The Qian–Vignale interpolation for the longitudinal exchange-correlation kernel

1. Conventions and premises

I construct the long-wavelength exchange-correlation (xc) kernel of the uniform electron gas at all real frequencies from its limits at low and high frequency and from one assumed line shape. The gas is three-dimensional, spin-unpolarized, at zero temperature, and neutralized by a uniform background. I use Hartree atomic units, ħ = m = e = 4πε₀ = 1, with energies in hartree (Ha) and lengths in bohr. The density n fixes the radius r_s, the Fermi wave number and the plasma frequency:

n = 3/(4π r_s³),   k_F = (3π²n)^(1/3),   ω_p = (4πn)^(1/2).

The xc energy per electron in the ground state is ε. I abbreviate D = r_s d/dr_s; since n is proportional to r_s⁻³, n d/dn = −D/3.

Perturbations vary as exp(iqx − iωt). The longitudinal kernel f_L relates the induced xc potential to the induced density, δv_xc = f_L(q, ω) δn. I write f(ω) for its limit q → 0 at fixed nonzero ω, and f(0) for the limit ω → 0 taken afterwards. My premises are these.

P1, causality. The function f is analytic in the upper half of the ω plane, continuous up to the real axis, and tends to a real constant f_∞ as |ω| → ∞ in that half plane. On the real axis f(−ω) = f(ω)*, so Im f is odd.

P2, viscoelasticity. At long wavelength the xc force density is the divergence of a stress that is linear and isotropic in the strain, with frequency-dependent bulk and shear moduli.

P3, slow strain. A slow compression leaves the gas in its ground state at the new density. A slow shear carries the quasiparticle occupations of a Landau Fermi liquid along with it, without collisions. The longitudinal viscosity has a finite positive limit η_L as ω → 0.

P4, fast strain. At infinite frequency the ground-state wave function is carried along by the strain without relaxing. This is the long-wavelength form of the third-frequency-moment sum rule.

P5, tail. As ω → +∞, Im f approaches −C ω^(−3/2) with C = 23π/15. This is the Glick–Long result of second-order perturbation theory in the Coulomb interaction, which I take as given.

P6, line shape. With the reduced frequency w = ω/(2ω_p),

Im f(ω) = −(2ω_p/n) g(w),   g(w) = p(w) + h(w),   (1)

p(w) = a w/(1 + b w²)^(5/4),   h(w) = w³ exp[−(|w| − Ω)²/Γ],   (2)

where a, b and Γ are positive and Ω is real. Both terms are odd in w, as P1 requires.

P7, peak. The term h has its maximum at w = 1, that is at ω = 2ω_p, the energy of two long-wavelength plasmons.

The data are the function ε(r_s), the viscosity η_L and the Landau parameters F₁ and F₂. The unknowns are a, b, Ω and Γ.

2. The kernel as a modulus

Let u be the displacement field of the electrons and e_ij = (∂_i u_j + ∂_j u_i)/2 the strain. Repeated indices are summed. By P2 the xc stress is

σ_ij = (K − iωζ) e_kk δ_ij + 2(μ − iωη)(e_ij − e_kk δ_ij/3),   (3)

where the bulk modulus K, the shear modulus μ and the viscosities ζ and η are real functions of ω.

For a longitudinal wave along x the one nonzero strain component is e_xx = iqu. The shear term of (3) then carries the factor 2(1 − 1/3) = 4/3, and the force density is

∂σ_xx/∂x = −q² [K + 4μ/3 − iω(ζ + 4η/3)] u.

I can write the same force with the kernel. The continuity equation gives δn = −n ∂u/∂x = −iqnu, and so

−n ∂(δv_xc)/∂x = −n (iq) f (−iqnu) = −q² n² f u.

Equating the two expressions,

n² f(ω) = K + 4μ/3 − iω(ζ + 4η/3).   (4)

The combination ζ + 4η/3 is the longitudinal viscosity. By P3 its low-frequency limit is η_L, so

Im f(ω)/ω → −η_L/n²   as ω → 0.   (5)

The velocity of the electrons is −iωu. The mean power per unit volume that the xc force delivers to them is therefore (1/2) Re[(−q²n² f u)(−iωu)*] = (1/2) q²n² ω |u|² Im f. With a > 0, the form (1) makes this negative at every nonzero frequency: the wave loses energy.

3. The zero-frequency limit

At ω → 0 the viscous term of (4) vanishes. By P3 a compression follows the ground-state equation of state, whose xc pressure is n² dε/dn. The bulk modulus is n times the density derivative of this pressure:

K(0) = 2n² dε/dn + n³ d²ε/dn² = n² d²(nε)/dn².

The second derivative d²(nε)/dn² is by definition the kernel f_ALDA of the adiabatic local-density approximation. Writing μ_xc for μ(0), I obtain from (4)

f(0) = f_ALDA + 4μ_xc/(3n²).   (6)

Since n f_ALDA = (n d/dn)ε + (n d/dn)²ε, in terms of r_s I have

n f_ALDA = (D²ε − 3Dε)/9.   (7)

To find μ_xc I apply a traceless strain, for which the elastic energy density belonging to (3) is μ e_ij e_ij. Wave vectors change by δk_i = −e_ij k_j. In the direction of the unit vector s, the Fermi surface thus moves outward by −k_F e_ij s_i s_j. Multiplying by the quasiparticle velocity k_F/m*, where m* is the effective mass, I get the displacement in energy,

ν(s) = −(k_F²/m*) e_ij s_i s_j.

Because e_ij is traceless, ν is a spherical harmonic of degree 2 and the particle number is unchanged. I normalize the spin-symmetric Landau interaction by the density of states N* = m*k_F/π² and expand it in Legendre polynomials with coefficients F_l. Landau's energy functional then gives, for a distortion of degree l, the energy density (N*/2)[1 + F_l/(2l + 1)]⟨ν²⟩, where the brackets denote the average over directions.

The average of s_i s_j s_k s_l is (δ_ij δ_kl + δ_ik δ_jl + δ_il δ_jk)/15, so ⟨ν²⟩ = (2/15)(k_F⁴/m*²) e_ij e_ij. With k_F³ = 3π²n the energy density becomes

[n k_F²/(5m*)] (1 + F₂/5) e_ij e_ij.

The coefficient of e_ij e_ij is the total shear modulus. Its xc part is what remains after I subtract the value n k_F²/5 of the noninteracting gas. Galilean invariance gives m* = 1 + F₁/3, and hence

μ_xc = (n k_F²/5)(F₂/5 − F₁/3)/(1 + F₁/3).   (8)

4. The infinite-frequency limit

A longitudinal displacement stretches the gas locally along x by the factor λ = 1 + ∂u/∂x. Let E(λ) be the energy per electron after the stretch, without the macroscopic electrostatic energy, which belongs to the Hartree term. The energy per unit cross section is the integral of nE(λ) over the undisplaced coordinate. Varying it with respect to u gives the linear force density n E″(1) ∂²u/∂x², so the longitudinal modulus is n E″(1).

By P4 I evaluate E(λ) with the stretched ground-state wave function. Let T and V be the kinetic and potential energies per electron before the stretch. One third of T comes from motion along x, and this part is divided by λ².

The potential energy is V = (1/2) ∫ d³r ρ(r)/r, where ρ(r) is the isotropic xc hole around an electron. The charge ρ d³r in each volume element is carried along unchanged. Its distance from the electron changes from r to r[1 + (λ² − 1)z²]^(1/2), with z the cosine of the angle to the x axis. Therefore

E(λ) = T(2 + λ⁻²)/3 + V ∫₀¹ dz [1 + (λ² − 1)z²]^(−1/2).   (9)

At λ = 1 the second derivative of the first term is 2T. The second derivative of the integrand is 3z⁴ − z², whose integral is 3/5 − 1/3 = 4/15. The modulus is thus n[2T + (4/15)V]. The noninteracting gas has the modulus 2nT₀, with T₀ = 3k_F²/10. Subtracting it and writing T_c = T − T₀, I find n f_∞ = 2T_c + (4/15)V.

I now express T_c and V through ε. By definition T_c + V = ε. The virial theorem for the Coulomb gas reads 2T + V = −D(T₀ + ε). Since T₀ is proportional to r_s⁻², −DT₀ = 2T₀, which leaves 2T_c + V = −Dε. These two linear equations have the solution

T_c = −ε − Dε,   V = 2ε + Dε,   (10)

and so

n f_∞ = 2T_c + (4/15)V = −(22/15)ε − (26/15)Dε.   (11)

5. The sum rule that joins the two limits

By P1 the difference f − f_∞ obeys the Kramers–Kronig relation: its real part at ω is 1/π times the principal value (PV) of the integral of Im f(ω′)/(ω′ − ω) over the real axis. I fold the negative frequencies onto the positive ones, using the oddness of Im f and the identity 1/(ω′ − ω) + 1/(ω′ + ω) = 2ω′/(ω′² − ω²):

Re f(ω) = f_∞ + (2/π) PV ∫₀^∞ dω′ ω′ Im f(ω′)/(ω′² − ω²).   (12)

At ω = 0 the integrand is Im f(ω′)/ω′. It is bounded at small ω′ by (5) and falls as ω′^(−5/2) by P5, so the integral converges without a principal value. I insert (1), use dω′/ω′ = dw/w, and obtain

(2/π) ∫₀^∞ dw g(w)/w = Δ,   Δ = n[f_∞ − f(0)]/(2ω_p).   (13)

The dimensionless number Δ is known from (6), (7), (8) and (11). It is the total weight that the two terms of g have to share.

6. The slope fixes a and the tail fixes b

At small w, p(w) = aw + O(w³) and h(w) = O(w³). The slope therefore comes from p:

Im f(ω)/ω → −(2ω_p/n) a/(2ω_p) = −a/n.

Comparison with (5) gives

a = η_L/n.   (14)

At large w, h falls faster than any power, while p approaches a b^(−5/4) w^(−3/2). The exponent 5/4 in (2) thus produces the power required by P5, since 1 − 2(5/4) = −3/2. Restoring ω, I find that Im f approaches

−(2ω_p)^(5/2) a b^(−5/4) ω^(−3/2)/n.

Setting the coefficient equal to −C gives b^(5/4) = (2ω_p)^(5/2) a/(nC), or

b = (2ω_p)² [a/(nC)]^(4/5).   (15)

Neither a nor b depends on Ω or Γ.

7. The peak fixes Ω in terms of Γ

For w > 0 the logarithmic derivative of h is

h′/h = 3/w − 2(w − Ω)/Γ = −[2/(Γw)] (w² − Ωw − 3Γ/2).   (16)

The two roots of the quadratic have the product −3Γ/2, so one is positive and one is negative. Since h is positive for w > 0 and vanishes both at w = 0 and at infinity, the positive root is its maximum. P7 puts this root at w = 1, which means 1 − Ω − 3Γ/2 = 0, or

Ω = 1 − 3Γ/2.   (17)

The quadratic then factorizes as (w − 1)(w + 3Γ/2). For Γ > 2/3 the parameter Ω is negative, and the factor w³ still holds the maximum at w = 1.

With (17) the exponent in h expands as

(w − 1 + 3Γ/2)²/Γ = (w − 1)²/Γ + 3(w − 1) + 9Γ/4,

so that for w > 0

h(w) = exp(−9Γ/4) w³ exp[−3(w − 1)] exp[−(w − 1)²/Γ].   (18)

The height of the peak is h(1) = exp(−9Γ/4). A larger Γ makes the peak both wider and lower.

Condition (17) concerns the term h. The full function g has at w = 1 the derivative

g′(1) = p′(1) = a(1 − 3b/2)/(1 + b)^(9/4).

This vanishes for b = 2/3. For b < 2/3 it is positive, and |Im f| is still rising at ω = 2ω_p.

8. The sum rule gives an equation for Γ

I split the left side of (13) into the weight S of p and the weight G of h.

For S I substitute y = bw²/(1 + bw²), which runs from 0 to 1. Then (1 + bw²)^(−5/4) = (1 − y)^(5/4) and dw = y^(−1/2)(1 − y)^(−3/2) dy/(2√b). The integral becomes Euler's beta function B:

S = (2a/π) ∫₀^∞ dw (1 + bw²)^(−5/4) = [a/(π√b)] ∫₀¹ dy y^(−1/2)(1 − y)^(−1/4),

S = a B(1/2, 3/4)/(π√b).   (19)

For G I substitute y = w − Ω, which runs from −Ω to infinity:

G = (2/π) ∫ dy (y + Ω)² exp(−y²/Γ) = (2/π)(J₂ + 2ΩJ₁ + Ω²J₀).

Here J_k is the integral of y^k exp(−y²/Γ) over that range. The definition of the error function gives J₀, a direct integration gives J₁, and an integration by parts gives J₂:

J₀ = (1/2)√(πΓ) [1 + erf(Ω/√Γ)],

J₁ = (Γ/2) exp(−Ω²/Γ),

J₂ = (Γ/2) J₀ − Ω J₁.

The bracket in G is therefore (Γ/2 + Ω²)J₀ + ΩJ₁, and

G = (1/π) [ΩΓ exp(−Ω²/Γ) + √(πΓ)(Γ/2 + Ω²)(1 + erf(Ω/√Γ))].   (20)

With Ω from (17), G is a function of Γ alone and contains no property of the gas. The sum rule (13) becomes

G(Γ) = R,   R = Δ − S.   (21)

All dependence on the density and on the data sits in the remaining weight R.

9. Existence and number of solutions

To see when (21) can be solved, I write G with the factorized form (18):

G(Γ) = (2/π) exp(−9Γ/4) ∫₀^∞ dw w² exp[−3(w − 1)] exp[−(w − 1)²/Γ].   (22)

This shows that G is positive and analytic for Γ > 0.

As Γ → 0, the last factor narrows around w = 1 and has the area √(πΓ). The factor w² exp[−3(w − 1)] is bounded, continuous and equal to 1 there. Hence G approaches 2√(Γ/π) and tends to zero.

For large Γ, I bound the last factor by 1. The remaining integral is 2 exp(3)/27, so G < [4/(27π)] exp(3 − 9Γ/4), which also tends to zero.

For the shape between these ends I take the logarithm of the integrand, prefactor included. Up to a constant it is

2 ln w − 3(w − 1) − 9Γ/4 − (w − 1)²/Γ.

The first term is concave and the next two are linear. The second differential of (w − 1)²/Γ with respect to the pair (w, Γ) is

(2/Γ) [dw − (w − 1) dΓ/Γ]²,

which is nonnegative, so the last term with its minus sign is concave too. The integrand is thus jointly log-concave on the convex region w > 0, Γ > 0. Prékopa's theorem states that integrating a jointly log-concave function over one variable leaves a log-concave function of the other. It follows that ln G is concave in Γ.

A concave function that tends to −∞ at both ends of its interval rises to a maximum and then falls. It cannot stay level on an interval, because an analytic function that did so would be constant. So G rises strictly from zero to a single maximum G* at Γ = Γ*, and then falls strictly to zero. Solving dG/dΓ = 0 with (17) and (20), I find

Γ* = 0.183,   G* = 0.298.

Equation (21) therefore has no solution for R ≤ 0 or R > G*, one solution for R = G*, and two solutions for 0 < R < G*. I call the solution with Γ < Γ* narrow and the one with Γ > Γ* broad. As R → 0 the narrow solution approaches πR²/4, by the small-Γ form of G.

Both solutions have the same slope, the same tail, the same f(0) and f_∞, and the maximum of h at the same frequency. Premises P1 to P7 cannot distinguish them, so I add a convention: I take the broad solution, which is the one with the lower peak.

The requirement R > 0 limits the shear modulus. Inserting (6) into (13) and (21), I find it equivalent to

μ_xc/n < (3/4) [n(f_∞ − f_ALDA) − 2ω_p S].   (23)

At fixed ε and η_L, raising μ_xc lowers R and leaves a and b unchanged. On the broad branch, where G decreases, Γ then grows and the peak drops.

10. The complete kernel and its local-density use

The parameters now follow in sequence. Equation (14) gives a from the viscosity, and (15) gives b from the tail. Equations (6), (11), (13) and (19) give R. The broad root of (21) gives Γ, and (17) gives Ω. The result holds for the unpolarized three-dimensional gas at zero temperature, with q → 0 taken first, under P1 to P7 and for 0 < R ≤ G*.

The imaginary part is then (1), and the real part follows from (12). For w > 0 an antiderivative of 1/(w′² − w²) is ln|(w′ − w)/(w′ + w)|/(2w), which vanishes at w′ = 0 and at infinity. The principal value of the integral of 1/(w′² − w²) over positive w′ is therefore zero. I may subtract w g(w) from the numerator without changing the result, and this removes the pole:

Re f(ω) = f_∞ − (2ω_p/n)(2/π) ∫₀^∞ dw′ [w′g(w′) − w g(w)]/(w′² − w²).   (24)

At w = 0 this reduces to f_∞ − (2ω_p/n)Δ = f(0), as required.

For a nonuniform ground-state density n(x) and motion along x, I adopt the local-density prescription as a further premise. The xc force density is the adiabatic force plus the divergence of the remaining stress, with every coefficient taken from the uniform gas at the local density:

force density = −n ∂(f_ALDA δn)/∂x + ∂(M ∂u/∂x)/∂x,   M(ω) = n² [f(ω) − f_ALDA].   (25)

Here δn = −∂(nu)/∂x. For constant n the two terms add up to n² f ∂²u/∂x², which is the force of section 2. The complex modulus M contains all that the interpolation adds to the adiabatic approximation. By (6), its zero-frequency value is M(0) = 4μ_xc/3.

11. Illustration: a local valence density in silicon

I consider a point in the valence charge of Si at which the local density corresponds to r_s = 2, and I evaluate M at a photon energy equal to the direct gap, 3.35 eV (compiled value, Tiago 2004). The gap serves to choose the frequency. The results belong to the model gas that (25) assigns to this point and rest on the assumed parameters below.

The density is n = 0.0298 bohr⁻³, or 2.01 × 10²³ cm⁻³. Then k_F = 0.960 bohr⁻¹ and ω_p = 0.612 Ha, so the peak of h lies at 2ħω_p = 33.3 eV.

For the xc energy I take the exchange energy ε_x = −3k_F/(4π) plus an assumed correlation term:

ε = ε_x − A ln Q,   Q = 1 + β/r_s + β/r_s²,   A = (1 − ln 2)/(2π²),

with the assumed value β = 20. I also assume the Landau parameters F₁ = −0.15 and F₂ = −0.02, and the viscosity η_L/n = 0.008 in units of ħ.

With Q₁ = β/r_s + 2β/r_s² and Q₂ = β/r_s + 4β/r_s², the derivatives I need are

Dε = −ε_x + A Q₁/Q,   D²ε = ε_x − A(Q₂/Q − Q₁²/Q²).

The energy is ε = −0.272 Ha, and (10) splits it into T_c = 0.0237 Ha and V = −0.296 Ha. Equation (8) gives μ_xc/n = 0.00892 Ha, below the bound of 0.0434 Ha set by (23). From (7), (6) and (11), in Ha bohr³,

f_ALDA = −3.65,   f(0) = −3.25,   f_∞ = −1.06.

The slope and the tail give

a = 0.00800,   b = 0.149.

The total weight is Δ = 0.0534. The term p takes S = 0.0158 of it and leaves R = 0.0376 for the peak. This lies between zero and G*, so (21) has two roots:

broad: Γ = 1.35,   Ω = −1.03,   h(1) = 0.0477;

narrow: Γ = 0.00111,   Ω = 0.9983,   h(1) = 0.9975.

Since b < 2/3, the full function g is still rising at w = 1. On the broad branch it reaches a local maximum at w = 1.02, or ħω = 34.0 eV.

The direct gap corresponds to w = 0.101. With the broad root, (1) and (24) give

Re f = −3.30 Ha bohr³,   Im f = −0.0492 Ha bohr³,

and the term h supplies 33 percent of the imaginary part. With the narrow root they give Re f = −3.26 Ha bohr³ and Im f = −0.0329 Ha bohr³, with less than a millionth of the imaginary part coming from h. The choice of branch thus changes the loss at this frequency by a factor of 1.49, although the two kernels obey the same limits and the same sum rule.

The loss −Im f from (1) is plotted on a logarithmic scale against ħω for both roots, together with the part due to p alone, at r_s = 2 and with the assumed parameters above. The narrow root concentrates the weight R in a sharp peak at 2ħω_p = 33.3 eV and follows p elsewhere. The broad root spreads the same weight over a much lower peak, whose flank reaches down to the direct gap; at high frequency both curves merge with p.

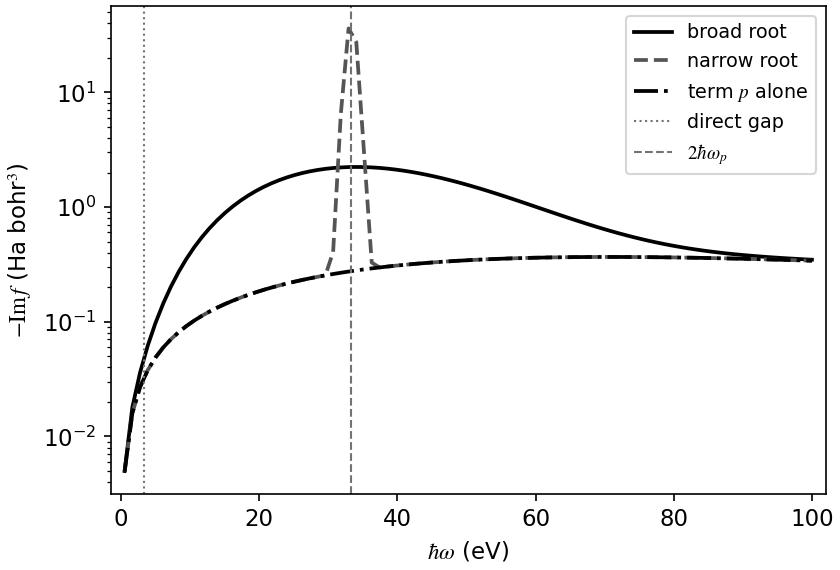

On the broad branch, which is my convention, the modulus in (25) at the direct-gap frequency is

Re M = 9.10 GPa,   Im M = −1.29 GPa,

compared with M(0) = 10.4 GPa. At this frequency the model's correction to the adiabatic force is mainly elastic: it is a positive stiffness, smaller than the zero-frequency value 4μ_xc/3, accompanied by a loss with |Im M|/Re M = 0.14.